## Appendix A. Dirac shielding of a hydrogen-like ion in the 1s state

### A.1 Definitions and radial reduction

An electron of charge $-e$ is bound to a fixed point nucleus of charge $Ze$, which carries a static point dipole $\boldsymbol\mu$, in a uniform field $\mathbf B$. The units are $\hbar=m_e=c=1$, so that $\mu_0e^2/4\pi=\alpha$. We define

$$a=Z\alpha,\qquad \gamma=\sqrt{1-a^2},\qquad t=\frac{a}{1+\gamma},$$

and require $\gamma>1/2$. With the Dirac matrices in the standard representation, the Hamiltonian is $\boldsymbol\alpha\cdot\mathbf p+\beta-a/r$ and the perturbation is $e\boldsymbol\alpha\cdot\mathbf A$, where

$$\mathbf A=\tfrac12\mathbf B\times\mathbf r+\frac{\mu_0}{4\pi}\frac{\boldsymbol\mu\times\mathbf r}{r^3}.$$

The shielding $\sigma$ is defined by the second-order energy $\sigma\,\boldsymbol\mu\cdot\mathbf B$, which turns the nuclear Zeeman energy into $-(1-\sigma)\boldsymbol\mu\cdot\mathbf B$. This term is bilinear in two time-odd operators, so it is a multiple of the unit matrix in the 1s Kramers doublet, and rotational invariance makes it isotropic. We therefore take both vectors along $z$ and the state $|0\rangle$ with $m=1/2$ and energy $\gamma$. With $W=(\hat{\mathbf r}\times\boldsymbol\alpha)_z$,

$$\sigma=\alpha\sum_q{}'\,\frac{\langle0|r^{-2}W|q\rangle\langle q|rW|0\rangle}{\gamma-E_q}.\tag{A1}$$

The sum covers all states of positive and negative energy outside the doublet, continua included.

Spinors are written $r^{-1}(P\,\Omega_\kappa,\ iQ\,\Omega_{-\kappa})$, with $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_\kappa=-\Omega_{-\kappa}$ for the Pauli vector $\boldsymbol\sigma$. The radial Hamiltonian acting on the column $(P,Q)$ is

$$H_\kappa=\begin{pmatrix}1-a/r&-d/dr+\kappa/r\\ d/dr+\kappa/r&-1-a/r\end{pmatrix}.$$

From here on $P$ and $Q$ denote the ground state, which has $\kappa=-1$:

$$\phi=(P,Q)=P\,(1,-t),\qquad P^2=\frac{1+\gamma}{2}\varrho,\qquad \varrho=\frac{(2a)^{2\gamma+1}r^{2\gamma}e^{-2ar}}{\Gamma(2\gamma+1)}.$$

Averages over the density $\varrho$ obey $\langle r^{s+1}\rangle=(2\gamma+1+s)\langle r^s\rangle/2a$, whence

$$\langle r\rangle=\frac{2\gamma+1}{2a},\quad \langle r^{-1}\rangle=\frac a\gamma,\quad \langle r^{-2}\rangle=2a^2b,\quad b=\frac1{\gamma(2\gamma-1)}.$$

Let $\tau$ exchange the two radial components. Since $2PQ=-a\varrho$, the first-order Zeeman and hyperfine integrals are

$$\zeta=\int\phi^{T}r\tau\phi\,dr=-\frac{2\gamma+1}{2},\qquad h=\int\phi^{T}r^{-2}\tau\phi\,dr=-2a^3b.$$

Thus $b$ is the Breit factor, the ratio of $h$ to its lowest-order value.

The operator $W$ is a vector component of even parity, so it couples $|0\rangle$ to the channels $\kappa=-1$ and $\kappa=2$. The identity $(\hat{\mathbf r}\times\boldsymbol\sigma)_z=-\tfrac i2[\sigma_z,\boldsymbol\sigma\cdot\hat{\mathbf r}]$ shows that $W|0\rangle$ has the radial part $C_\kappa\tau\phi$ in each, with

$$C_\kappa=\tfrac12\big(\langle\Omega_{-\kappa}|\sigma_z|\Omega_1\rangle-\langle\Omega_\kappa|\sigma_z|\Omega_{-1}\rangle\big).$$

Now $\sigma_z\Omega_{-1}=\Omega_{-1}$, while $\sigma_z\Omega_1$ is a unit vector with component $-1/3$ along $\Omega_1$ and the remainder along $\Omega_{-2}$. Hence $C_{-1}^2=4/9$ and $C_2^2=2/9$, and (A1) becomes

$$\sigma=\alpha\left(\tfrac49S_{-1}+\tfrac29S_2\right),\qquad S_\kappa=\int(r^{-2}\tau\phi)^{T}G_\kappa\,(r\tau\phi)\,dr.\tag{A2}$$

Here $G_\kappa$ is the inverse of $\gamma-H_\kappa$, with $\phi$ projected out for $\kappa=-1$. It is symmetric and may act on either factor. For a response $P\,(u,v)$ to a source $P\,(f_1,f_2)$, and with $w=tu+v$, the radial equations read

$$\begin{aligned}v'-aw+\frac{au+(\gamma-\kappa)v}{r}&=f_1,\\ -u'+(1+\gamma)w+\frac{av-(\gamma+\kappa)u}{r}&=f_2.\end{aligned}\tag{A3}$$

### A.2 First route: closed-form response to the nuclear dipole

The response $\xi_\kappa$ to the hyperfine operator solves (A3) with

$$(f_1,f_2)=r^{-2}(-t,1)-\delta_{\kappa,-1}\,h\,(1,-t).$$

We insert

$$u=\frac{u_{-1}}r+u_0+u_1r+L\ln r,\qquad v=\frac{v_{-1}}r+v_0+v_1r-tL\ln r,$$

put $w_j=tu_j+v_j$, and match powers of $r$. The terms in $r^{-2}$ require

$$au_{-1}+(\gamma-1-\kappa)v_{-1}=-t,\qquad av_{-1}-(\gamma-1+\kappa)u_{-1}=1.\tag{A4}$$

**Channel $\kappa=2$.** Equations (A4) give $u_{-1}=-1/(1+\gamma)$ and $v_{-1}=0$. With $u_1=v_1=L=0$, the constant terms give $w_0=0$, and both equations for $r^{-1}$ reduce to $3u_0=au_{-1}$. Therefore

$$\xi_2=-\frac{(P,0)}{(1+\gamma)r}-\frac t3\phi.$$

Its overlap with $r\tau\phi$, using $\int PQ\,dr=-a/2$, is

$$S_2=\frac t2-\frac{t\zeta}{3}=\frac{a(\gamma+2)}{3(1+\gamma)}.\tag{A5}$$

**Channel $\kappa=-1$.** Equations (A4) give $u_{-1}=\gamma b$ and $v_{-1}=-3t\gamma b$. The terms containing $\ln r$ cancel because $\phi$ solves the homogeneous equation. The terms in $r^{-1}$ require

$$(1+\gamma)w_0-tL=aw_{-1},\qquad L-aw_0=(1+\gamma)w_{-1},$$

so that $w_0=-2atb$ and $L=-2ab$. The terms in $r$ give $w_1=0$, and both constant terms then give $u_1=-2a^2\gamma b$. Up to a multiple of $\phi$,

$$\xi_{-1}=bP\left[\frac\gamma r(1,-3t)-2at\,(0,1)-2a(\ln r+a\gamma r)(1,-t)\right].$$

That multiple drops out of the overlap with the projected Zeeman source $(r\tau-\zeta)\phi=P\,(-tr-\zeta,\ r+t\zeta)$. The three terms of $\xi_{-1}$ contribute

$$\begin{aligned}\gamma b\left[-2a-\zeta(2-\gamma)\langle r^{-1}\rangle\right]&=ab\left(1-\tfrac12\gamma-\gamma^2\right),\\ -a^2b\left(\langle r\rangle+t\zeta\right)&=-\tfrac12ab\,\gamma(2\gamma+1),\\ 2a^2b\,\big\langle(\ln r+a\gamma r)(r-\langle r\rangle)\big\rangle&=ab\left[1+\tfrac12\gamma(2\gamma+1)\right].\end{aligned}$$

The last line uses the variance $(2\gamma+1)/4a^2$ of $r$ and the relation $\langle r\ln r\rangle-\langle r\rangle\langle\ln r\rangle=1/2a$, which is the derivative of the moment recurrence at $s=0$. The sum is

$$S_{-1}=\tfrac12ab\,(4-\gamma-2\gamma^2).\tag{A6}$$

### A.3 Second route: Sturmian expansion of the response to the field

We now let $G_\kappa$ act on the Zeeman source and decouple the equations. In terms of $w$ and $y=tu-v$, the first of equations (A3) plus or minus $t$ times the second gives

$$\begin{aligned}-y'+\frac{1-\kappa}{r}w&=f_1+tf_2,\\ w'+\left(\frac{2\gamma}r-2a\right)w+\frac{1+\kappa}{r}y&=f_1-tf_2.\end{aligned}\tag{A7}$$

The overlap with the hyperfine source is

$$S_\kappa=-\tfrac12(1+\gamma)\langle y/r^2\rangle.\tag{A8}$$

**Channel $\kappa=-1$.** For the source $(r\tau-\zeta)\phi$ the right sides of (A7) are $\gamma(2\gamma+1)/(1+\gamma)$ and $(2\gamma+1-2ar)/(1+\gamma)$. The second equation becomes $(\varrho w)'=(\varrho r)'/(1+\gamma)$, whose normalisable solution is $w=r/(1+\gamma)$. The first then gives $y'=k/(1+\gamma)$, with $k=2-\gamma-2\gamma^2$. Orthogonality to $\phi$ means $\langle\gamma w+y\rangle=0$ and fixes the constant:

$$y=\frac{kr-a(2\gamma+1)}{1+\gamma}.$$

Equation (A8) yields

$$S_{-1}=\zeta h-\frac{ka}{2\gamma}=\tfrac12ab\,(4-\gamma-2\gamma^2),\tag{A9}$$

in agreement with (A6).

**Channel $\kappa=2$.** The right sides of (A7) are $0$ and $-2tr$. Eliminating $w=-ry'$ and setting $x=2ar$ leaves one Sturm–Liouville equation,

$$Dy\equiv x\frac{d^2y}{dx^2}+(2\gamma+1-x)\frac{dy}{dx}-\frac{3y}{x}=\frac{x}{2a(1+\gamma)}.$$

Define $\nu=\sqrt{\gamma^2+3}-\gamma$, $\eta=\nu+2\gamma$ and $\lambda=\eta+\nu$, so that $\eta\nu=3$. By Laguerre's equation the functions $e_n=x^\nu L_n^{(\lambda)}(x)$ satisfy $De_n=-(n+\nu)e_n$. They are orthogonal with weight $x^{2\gamma}e^{-x}$ and have squared norms $N_n=\Gamma(n+\lambda+1)/n!$. Rodrigues' formula and $n$ integrations by parts give

$$I_n(s)=\int_0^\infty x^{2\gamma+s}e^{-x}e_n\,dx=\Gamma(\eta+s+1)\frac{(\nu-s)_n}{n!},$$

where $(p)_n$ is the rising factorial. The response is therefore

$$y=-\frac1{2a(1+\gamma)}\sum_{n=0}^\infty\frac{I_n(1)}{(n+\nu)N_n}\,e_n.\tag{A10}$$

We insert it in (A8) and use $(\nu+2)_n=(\nu)_n(n+\nu)(n+\nu+1)/[\nu(\nu+1)]$, which cancels the eigenvalue in the denominator:

$$\begin{aligned}S_2&=\frac{a}{\Gamma(2\gamma+1)}\sum_{n=0}^\infty\frac{I_n(-2)I_n(1)}{(n+\nu)N_n}\\ &=\frac{a\,\Gamma(\eta-1)\Gamma(\eta+2)}{\Gamma(2\gamma+1)\Gamma(\lambda+1)\,\nu(\nu+1)}\sum_{n=0}^\infty\frac{(\nu)_n(\nu-1)_n}{n!\,(\lambda+1)_n}(n+\nu+1).\end{aligned}$$

The terms fall as $n^{-2\gamma-2}$, so Gauss's theorem for ${}_2F_1$ at unit argument applies. Without the factor $n+\nu+1$ the last sum equals

$$F=\frac{\Gamma(\lambda+1)\Gamma(2\gamma+2)}{\Gamma(\eta+1)\Gamma(\eta+2)},$$

and with a factor $n$ in its place it equals $F\nu(\nu-1)/(2\gamma+1)$. Because $\nu^2+2\gamma\nu=3$, the full sum is $F(2\gamma+4)/(2\gamma+1)$. With $\eta(\eta-1)\nu(\nu+1)=6(1+\gamma)$ we obtain

$$S_2=\frac{a(2\gamma+4)}{\eta(\eta-1)\nu(\nu+1)}=\frac{a(\gamma+2)}{3(1+\gamma)},$$

in agreement with (A5).

### A.4 Result and limits

Substitution in (A2) and decomposition into partial fractions give

$$\boxed{\sigma=-\frac{4Z\alpha^2}{9}\left[\frac13-\frac1{6(1+\gamma)}+\frac2\gamma-\frac3{2\gamma-1}\right]}\tag{A11}$$

At $\gamma=1$ the bracket has the value $-3/4$ and the slope $97/24$. Since $\gamma=1-a^2/2+O(a^4)$,

$$\sigma=\frac{Z\alpha^2}{3}\left[1+\frac{97}{36}(Z\alpha)^2+O\big((Z\alpha)^4\big)\right].$$

For the hydrogen atom (A11) gives 17.7530 parts per million (ppm), against 17.7505 ppm from the leading term. For a point nucleus with $Z$ = 83, where $\gamma$ = 0.796, it gives 3.09 times the leading term.

**Origin of the diamagnetic term.** Let $a\to0$ at fixed $x$. Then $k\to-1$ and $\nu\to1$, and the factor $(\nu-1)_n$ removes the terms with $n\ge1$ from (A10). In both channels $w=r/2$ and $y=-r/2$, up to relative corrections of order $a^2$. Hence $v\to r/2$, while $u=(w+y)/2t$ is of order $ar$.

The Zeeman response thus tends to $(0,\,rP/2)$, the source divided by the gap $2m_ec^2$. It has $\beta=-1$, which in this limit characterises the negative-energy states. Its overlap with the hyperfine source gives $S_\kappa\to a/2$, so these states supply the diamagnetic term $Z\alpha^2/3$.

**The pole.** By (A9), the divergence at $\gamma=1/2$, or $Z\alpha=\sqrt3/2$, is contained in the product $\zeta h$ of the first-order integrals. It is therefore the pole of the Breit factor, and (A11) gives $\sigma/(Z\alpha^2b)\to2/3$ as $\gamma\to1/2$.

The shielding follows its low-$Z$ expansion for light nuclei, then rises above it and approaches the pole form as $Z$ nears $\sqrt3/2\alpha$ = 118.7. The figure shows (A11) for a point nucleus against $Z$, in units of the leading term $Z\alpha^2/3$, together with these two limits, $1+\tfrac{97}{36}(Z\alpha)^2$ and $2b$. At $Z$ = 83 neither is accurate: they give 1.99 and 4.25, on either side of the full value 3.09.

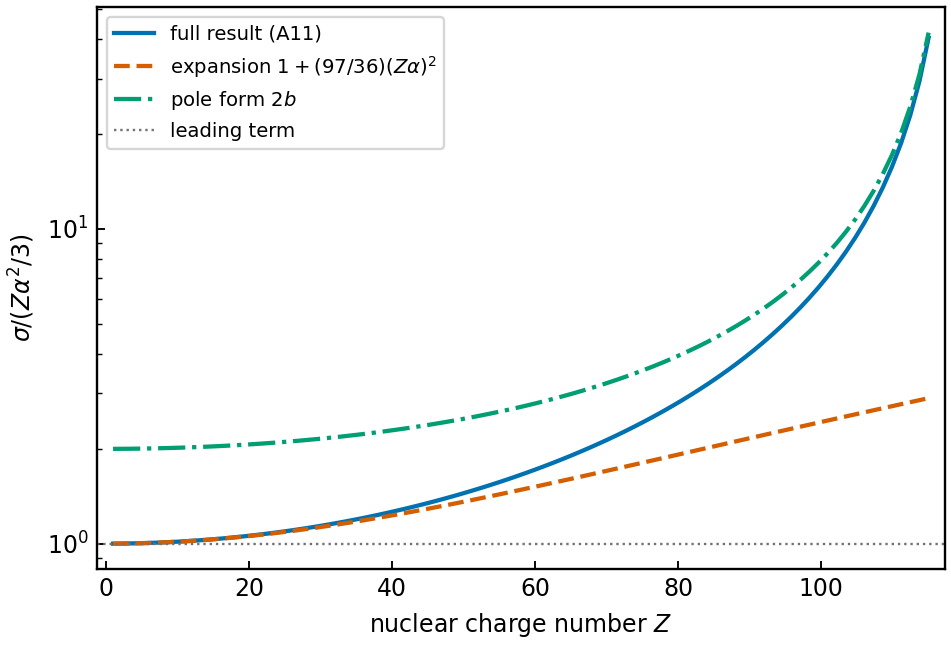

### A.5 What each route assumes

**Both routes** take the one-electron Dirac equation with a fixed point charge, a point dipole and classical static fields, and keep the energy bilinear in $\boldsymbol\mu$ and $\mathbf B$. The eigenfunctions in (A1) are those that behave as $r^{\gamma_\kappa}$ at the origin, with $\gamma_\kappa=\sqrt{\kappa^2-a^2}$. The routes share (A2) and (A3), but neither uses the response function of the other.

**The first route** needs no basis set, and its trial form is verified by substitution. It requires that $\xi_\kappa$, which behaves as $r^{\gamma-1}$ at the origin, be the response defined by $G_\kappa$. Moving $H_\kappa$ from $\xi_\kappa$ onto an eigenfunction leaves a boundary term proportional to $r^{\gamma-1+\gamma_\kappa}$. This vanishes in both channels for $\gamma>1/2$, the condition that also makes $\xi_\kappa$ square integrable and $h$ finite.

**The second route** requires a normalisable Zeeman response, which excludes the homogeneous solutions $w\propto1/\varrho$ for $\kappa=-1$ and $y\sim x^{-\eta}$ for $\kappa=2$. It uses the completeness of the Laguerre functions and assumes that (A10) may be integrated term by term against $x^{-2}$; the agreement with (A5) confirms the value so obtained. Its response functions vanish at the origin, and the condition $\gamma>1/2$ enters through the average $\langle r^{-2}\rangle$ in the final overlap (A9).